Anomalous diffusion for J(ω) ∝ ω^s: what happens for s ≥ 2, and at T = 0?

Question

A free particle of mass M is coupled linearly to a harmonic bath whose spectral density goes as ω^s at low frequency. If I take the Laplace transform of the friction kernel to be g(z) = g_s z^(s−1), I get a mean square displacement 2kT t^s/(M g_s Γ(1+s)). For a defect in silicon coupled to acoustic phonons I want s = 3, and the formula would then give t³, faster than free flight. Where does it stop holding, what replaces it, and what is left at T = 0? I would like a derivation that starts from the Hamiltonian.

Answer

The form g(z) = g_s z^(s−1) holds at small z for 0 < s < 2. At s = 2 it acquires a logarithm. For s > 2 the leading term of g(z) is proportional to z, which adds to the mass and makes the motion at T > 0 ballistic. To show this, we write the displacement as an integral over the spectrum of the coupled system and obtain the long-time laws from the low-frequency end of that spectrum.

1. Premises and conventions

Take one coordinate q, with momentum p and mass M, coupled to independent oscillators:

H = p²/(2M) + κq²/2 + Σ_j [ p_j²/(2m_j) + (m_j ω_j²/2) (x_j − c_j q/(m_j ω_j²))² ].   (1)

The spring κ > 0 makes the thermal state normalisable and will be removed. At κ = 0, H is unchanged when q is shifted by any distance d and each x_j by c_j d/(m_j ω_j²). This is the sense in which the particle is free.

The spectral density is defined as

J(ω) = (π/2) Σ_j [c_j²/(m_j ω_j)] δ(ω − ω_j),

and in the limit of a continuous bath it is taken to be

J(ω) = η ω^s f(ω/ω_c),   η > 0, s > 0.   (2)

The cutoff function f is smooth, positive and non-increasing, has f(0) = 1, and falls fast enough for ∫ J(ω) dω/ω to be finite. Integrals without stated limits run from 0 to ∞.

Particle and bath together are in the Gibbs state of H at temperature T, or in its ground state at T = 0. Boltzmann's constant is k. With q(t) the Heisenberg operator, the mean square displacement is

D(t) = ⟨[q(t) − q(0)]²⟩.

The continuum limit and κ → 0 are taken at fixed t, and t → ∞ afterwards. The sign ≃ means that the ratio of the two sides tends to 1.

2. Eliminating the bath

Apply a force F(t) to q from t = 0 on. The Heisenberg equations are linear:

M d²q/dt² = −κq + Σ_j c_j [x_j − c_j q/(m_j ω_j²)] + F,

m_j d²x_j/dt² = −m_j ω_j² x_j + c_j q.

The mean positions and velocities start from zero. For the Laplace transforms of the means, the second equation therefore gives x_j(z) = c_j q(z)/[m_j (ω_j² + z²)]. Insert this in the first and use

1/ω_j² − 1/(ω_j² + z²) = z²/[ω_j² (ω_j² + z²)].

The result is q(z) = χ(z) F(z), with

χ(z) = 1/[M z² + M z g(z) + κ],   (3)

g(z) = (2z/(πM)) ∫ J(ω) dω/[ω (ω² + z²)].   (4)

Since g(z) multiplies the transformed velocity z q(z), it is the Laplace transform of the friction kernel.

3. The displacement as a spectral integral

For a finite bath, H is a positive quadratic form. An orthogonal transformation of the mass-weighted coordinates turns it into independent oscillators X_n of unit mass and frequency Ω_n. Then q = Σ_n u_n X_n, and orthogonality gives Σ_n u_n² = 1/M. Define the non-negative weight

w(ω) = Σ_n u_n² δ(ω − Ω_n),   ∫ w(ω) dω = 1/M.

The force F drives mode n with strength u_n F, so

χ(z) = ∫ w(ω) dω/(z² + ω²).   (5)

In the Gibbs state different modes are uncorrelated, and the symmetrised autocorrelation of mode n is (ħ/(2Ω_n)) coth(ħΩ_n/(2kT)) cos Ω_n t. Now D(t) is twice the difference between the symmetrised autocorrelation of q at time 0 and at time t. Hence

D(t) = ħ ∫ w(ω) coth(ħω/(2kT)) (1 − cos ωt) dω/ω.   (6)

At fixed t the factor multiplying w is bounded and continuous, with the value kT t² at ω = 0. By the continuity theorem for Stieltjes transforms, convergence of χ(z) for all z > 0 implies convergence of such integrals, provided that no weight escapes to infinite frequency. None does: the finiteness of ∫ J dω/ω makes g(z)/z vanish at large z, so z²χ(z) → 1/M for the continuous bath too. Equations (5) and (6) thus hold for the continuous bath with κ = 0, which we take from here on.

The limiting weight can contain a part A concentrated at ω = 0. As z → 0, the function z²/(z² + ω²) tends to 1 at ω = 0 and to 0 elsewhere, so (5) and (3) give

A = lim z²χ(z) = lim 1/[M (1 + g(z)/z)]   (z → 0).   (7)

To find the weight at ω > 0, let z approach −iω from the right half plane and call the imaginary part of χ there χ″(ω). The identity

1/(ω′² − ω² − i0) = PV 1/(ω′² − ω²) + iπ δ(ω′ − ω)/(2ω),

where PV denotes the principal value, turns (5) into w(ω) = 2ω χ″(ω)/π. It also turns M z g(z) into −ω² R(ω) − iJ(ω), where

R(ω) = (2/π) PV ∫ J(ω′) dω′/[ω′ (ω′² − ω²)].

Equation (3) then gives

χ″(ω) = J(ω)/[ω⁴ (M + R(ω))² + J(ω)²].   (8)

Because J is positive, the denominator has no zero at ω > 0, and w has no discrete line there. Equation (6) becomes

D(t) = A kT t² + (2ħ/π) ∫ χ″(ω) coth(ħω/(2kT)) (1 − cos ωt) dω.   (9)

4. Low frequencies

We use Euler's integrals, valid for 0 < b < 1:

∫ y^(b−1) dy/(1 + y) = π/sin πb,   PV ∫ y^(b−1) dy/(y − 1) = −π cot πb.   (10)

Case 0 < s < 2. Put ω² = z² y in (4). As z → 0 the cutoff function tends to 1 at each y, and dominated convergence with b = s/2 gives

g(z) ≃ g_s z^(s−1),   g_s = η/[M sin(πs/2)].   (11)

The condition b < 1 is the origin of the restriction s < 2. The same scaling in R gives ω^(2−s) R(ω) → −η cot(πs/2). Since ω² vanishes faster than ω^s, M drops out of the leading term of (8), whose denominator approaches η² ω^(2s)/sin²(πs/2). Therefore

χ″(ω) ≃ sin(πs/2)/(M g_s ω^s).   (12)

Case s = 2. The integrand of (4) behaves as η/ω between z and ω_c, and the two ends of the range add bounded terms. In R the region ω′ < 2ω likewise adds a bounded term. Thus

g(z) ≃ (2η/(πM)) z ln(ω_c/z),   R(ω) ≃ (2η/π) ln(ω_c/ω).

The growing logarithm dominates the denominator of (8), so

χ″(ω) ≃ π²/[4η ω² ln²(ω_c/ω)].   (13)

Case s > 2. The integral in (4) now converges at z = 0, which gives

g(z) ≃ z δM/M,   δM = (2/π) ∫ J(ω) dω/ω³.   (14)

The bath term in (3) has become δM z², so it combines with M z² into the renormalised mass M* = M + δM. In R the region ω′ < 2ω contributes a term of order ω^(s−2), and the remainder tends to δM. Hence

χ″(ω) ≃ η ω^(s−4)/M*².   (15)

For s ≤ 2 the ratio g(z)/z diverges as z → 0, and (7) gives A = 0. For s > 2 it gives A = 1/M*.

5. From low frequencies to long times

Split the integral in (9) at a small fixed frequency ε. The part above ε stays bounded as t → ∞, because the total weight is 1/M. Below ε the integrand is non-negative, and the ratio of χ″ to its low-frequency form can be made as close to 1 as we wish by the choice of ε. Whenever the low-frequency form gives unbounded growth, it therefore gives the leading term of this integral, to which A kT t² must be added to obtain D(t).

For a power law, the substitution x = ωt gives

∫ (1 − cos ωt) dω/ω^(1+a) = I(a) t^a,   I(a) = ∫ (1 − cos x) dx/x^(1+a),   0 < a < 2.

Extending the upper limit from ε to ∞, as done here, adds a bounded term. To evaluate I(a), write 1/x^(1+a) = ∫ y^a exp(−xy) dy/Γ(1+a). The x integral is ∫ (1 − cos x) exp(−xy) dx = 1/[y (1 + y²)], and (10) does the remaining one:

I(a) = [1/Γ(1+a)] ∫ y^(a−1) dy/(1 + y²) = π/[2 Γ(1+a) sin(πa/2)].   (16)

For the borderline power a = 0, the integral of (1 − cos ωt)/ω from 0 to ε equals ln εt + γ − Ci(εt), where γ is Euler's constant and the cosine integral Ci vanishes at infinity. It grows as ln t. The frequency inside the logarithm affects the additive constant and leaves the leading term unchanged, so we write ln ω_c t.

6. Zero temperature

At T = 0 the first term of (9) vanishes and the hyperbolic cotangent equals 1:

D₀(t) = (2ħ/π) ∫ χ″(ω) (1 − cos ωt) dω.   (17)

For 0 < s < 1, χ″ is integrable by (12). The Riemann–Lebesgue lemma removes the cosine term as t → ∞, so the displacement saturates. Using ∫ dz/(z² + ω²) = π/(2ω) in (5), its limit is

D₀(∞) = ħ ∫ w(ω) dω/ω = (2ħ/π) ∫ χ(z) dz.

If the cutoff is sent to infinity at fixed g_s, χ(z) decreases monotonically to 1/[M (z² + g_s z^s)]. The substitution y = z^(2−s)/g_s then leads to (10) with b = (1−s)/(2−s), and

D₀(∞) = 2ħ g_s^(−1/(2−s))/[M (2−s) sin(π/(2−s))]   (ω_c → ∞).

For s = 1, (12) reads χ″ ≃ 1/(M g₁ ω), which is the borderline power:

D₀(t) ≃ (2ħ/(πM g₁)) ln ω_c t.   (18)

For 1 < s < 2, use (16) with a = s − 1. Since sin(π(s−1)/2) = |cos(πs/2)| in this range,

D₀(t) ≃ ħ |tan(πs/2)| t^(s−1)/[M g_s Γ(s)].   (19)

For s = 2, insert (13) and put x = ωt, so that the logarithm becomes ln ω_c t − ln x. The range x > √(ω_c t) contributes at most a term of order √t. In the rest, dominated convergence lets us replace the logarithm by ln ω_c t, and I(1) = π/2 gives

D₀(t) ≃ π² ħ t/(4η ln² ω_c t).

For s > 2, the power in (15) corresponds to a = 3 − s. Hence

D₀(t) ≃ (2ħη/(πM*²)) I(3−s) t^(3−s)   for 2 < s < 3,

D₀(t) ≃ (2ħη/(πM*²)) ln ω_c t   for s = 3.   (20)

For s > 3, χ″ is integrable again and D₀ saturates.

7. Positive temperature

Replacing coth x by 1/x in (6) defines the classical displacement

D_cl(t) = 2kT ∫ w(ω) (1 − cos ωt) dω/ω².   (21)

Since 1 − cos ωt ≤ ω²t²/2 and the total weight is 1/M, we have D_cl ≤ kT t²/M for every s. The inequalities 1/x ≤ coth x ≤ 1/x + 1, valid for x > 0, enclose the quantum result:

D_cl(t) ≤ D(t) ≤ D_cl(t) + D₀(t).   (22)

Section 6 showed that D₀ grows more slowly than t², so (22) rules out a t³ law. It remains to find D_cl and compare it with D₀.

For 0 < s < 2, insert w = 2ωχ″/π and (12) in (21), and use (16) with a = s:

D_cl(t) ≃ (4kT/π) [sin(πs/2)/(M g_s)] I(s) t^s.

The sine cancels against the one in I(s), leaving

D_cl(t) ≃ 2kT t^s/[M g_s Γ(1+s)].   (23)

This is subdiffusion for s < 1 and superdiffusion for s > 1. At s = 1 it is ordinary diffusion with the Einstein coefficient kT/(M g₁).

For s = 2, (13) gives w(ω) ≃ π/[2η ω ln²(ω_c/ω)]. Integrating, the weight below a small frequency ω is π/[2η ln(ω_c/ω)] to leading order. Split (21) at ω = ξ/t, with ξ small and fixed. Below that point, (1 − cos ωt)/ω² equals t²/2 up to a relative error of order ξ², so this part is kT t² times the weight below ξ/t. Above it, the substitution x = ωt shows the contribution to be of order t²/ln² ω_c t, which is smaller by one logarithm. Letting t → ∞ and then ξ → 0 gives

D_cl(t) ≃ π kT t²/(2η ln ω_c t).   (24)

For s > 2, write (21) as

D_cl(t)/t² = kT ∫ w(ω) [sin(ωt/2)/(ωt/2)]² dω.

The squared bracket is at most 1, equals 1 at ω = 0, and tends to zero at each ω > 0. Dominated convergence leaves the weight A = 1/M*:

D_cl(t) ≃ kT t²/M*.   (25)

This is free flight with the thermal velocity of a particle of mass M*.

In each of the three cases the results of section 6 give D₀/D_cl → 0. By (22), equations (23) to (25) are therefore the long-time laws of the quantum displacement D(t) at any fixed T > 0.

8. Result

For the Hamiltonian (1) with κ → 0, the spectral density (2) and a joint equilibrium state, D(t) behaves at long times as follows.

Range of s | T > 0 | T = 0
0 < s < 1 | t^s | saturates
s = 1 | t | ln t
1 < s < 2 | t^s | t^(s−1)
s = 2 | t²/ln t | t/ln² t
2 < s < 3 | kT t²/M* | t^(3−s)
s = 3 | kT t²/M* | ln t
s > 3 | kT t²/M* | saturates

9. Illustration: a model defect in silicon, s = 3

Model the crystal as an isotropic elastic continuum of volume V, density ρ and longitudinal sound speed v. Assume that the defect coordinate q couples to the dilatation θ at the origin through the energy −λqθ, linear in q over the whole motion. Assume also that the energy with the lattice relaxed is independent of q, so that (1) applies with κ → 0.

For each pair of wave vectors ±K there is one longitudinal standing wave with displacement √(2/V) x_K sin(K·r) along K. Its mass parameter is m_K = ρ, its frequency is v|K|, and its dilatation at the origin is √(2/V) |K| x_K. The cosine waves and the transverse waves have zero dilatation there. Including a form factor √f in the coupling gives c_K² = 2λ²K² f/V. The sum over pairs becomes V ∫ K² dK/(4π²), so

J(ω) = [λ²/(4πρv)] ∫ K³ f δ(ω − vK) dK = η ω³ f,   η = λ²/(4πρv⁵).

Choose the model form f(x) = 1/(1 + x²)². With y = z/ω_c, equation (4) requires the integral ∫ x² dx/[(1 + x²)² (x² + y²)], which partial fractions reduce to π/[4 (1 + y)²]. Thus

δM = ηω_c/2,   g(z) = μz/(1 + y)²,   μ = δM/M.

Write ν = 1 + μ = M*/M and x = ω/ω_c. Equation (3) and its imaginary part at y = −ix are

χ(z) = (1 + y)²/[M ω_c² y² ((1 + y)² + μ)],

χ″(ω) = 2μ/[M ω_c² x ((ν − x²)² + 4x²)].   (26)

By (5) and (21), the Laplace transform of D_cl is 2kT χ(z)/z. It has a triple pole at y = 0 and simple poles at y = −1 ± i√μ. Summing the residues, with τ = ω_c t, gives

D_cl = (2kT/(Mω_c²)) [ τ²/(2ν) + 2μτ/ν² − μ(3 − μ)/ν³ + √μ ν^(−3/2) exp(−τ) sin(√μ τ + 3 arctan √μ) ].   (27)

The first term is the ballistic law (25). The second equals 2kTηt/M*², and the first overtakes it at t = 2η/M*.

For silicon take the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018), and the Debye temperature Θ = 645 K (Råsander 2015). In the model we set ρv² equal to the Voigt average (3C₁₁ + 2C₁₂ + 4C₄₄)/5 = 189 GPa, and ω_c = kΘ/ħ = 8.44 × 10¹³ s⁻¹. The assumed parameters are ρ = 2300 kg/m³, M = 10 amu and λ = 10 eV/Å, so the results that follow are those of the model.

These inputs give v = 9.05 km/s and η = 1.46 × 10⁻⁴⁰ kg s. The phonons add δM = 3.71 amu, making M* = 13.7 amu. At T = 300 K the ballistic velocity is √(kT/M*) = 427 m/s, against 499 m/s for the bare mass, and the ballistic term overtakes the linear one at 12.8 fs.

In the table, D and D₀ come from numerical integration of (9) and (17) with (26), and D_cl comes from (27). The last column is for T = 0, the other displacements are for 300 K, and all are in Å².

t (fs) | kT t²/M* | D_cl | D | D₀
10 | 0.00182 | 0.00245 | 0.00262 | 4.71 × 10⁻⁴
30 | 0.0164 | 0.0207 | 0.0213 | 0.00227
100 | 0.182 | 0.203 | 0.203 | 0.00487
300 | 1.64 | 1.70 | 1.71 | 0.00696

Each row satisfies the bounds (22). At 300 fs, D exceeds the ballistic law by 4.2 %. At T = 0 the coefficient of the logarithm in (20) is 0.00189 Å², which predicts an increase of 0.00208 Å² between the last two rows, where the integral gives 0.00209 Å². After 300 fs the model defect has thus moved a root mean square distance of 1.31 Å at 300 K and of 0.0834 Å at T = 0.

The mean square displacement of the model defect is plotted against time at 300 K and at T = 0, with the tabulated values of D and D₀ as points. At 300 K the quantum points lie close to the classical curve (27), which approaches the ballistic law kT t²/M* from above. At T = 0 the displacement stays far smaller and at long times follows the logarithmic law (20), drawn with its additive constant chosen to match D₀ at 300 fs.

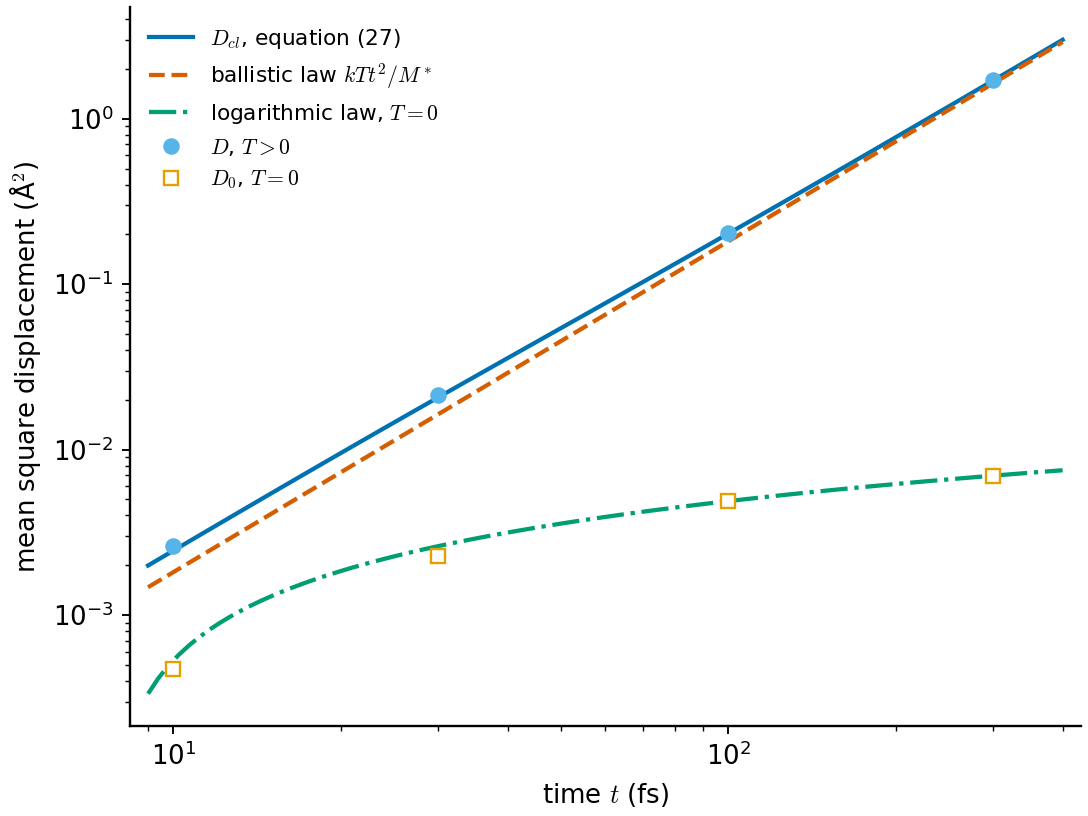

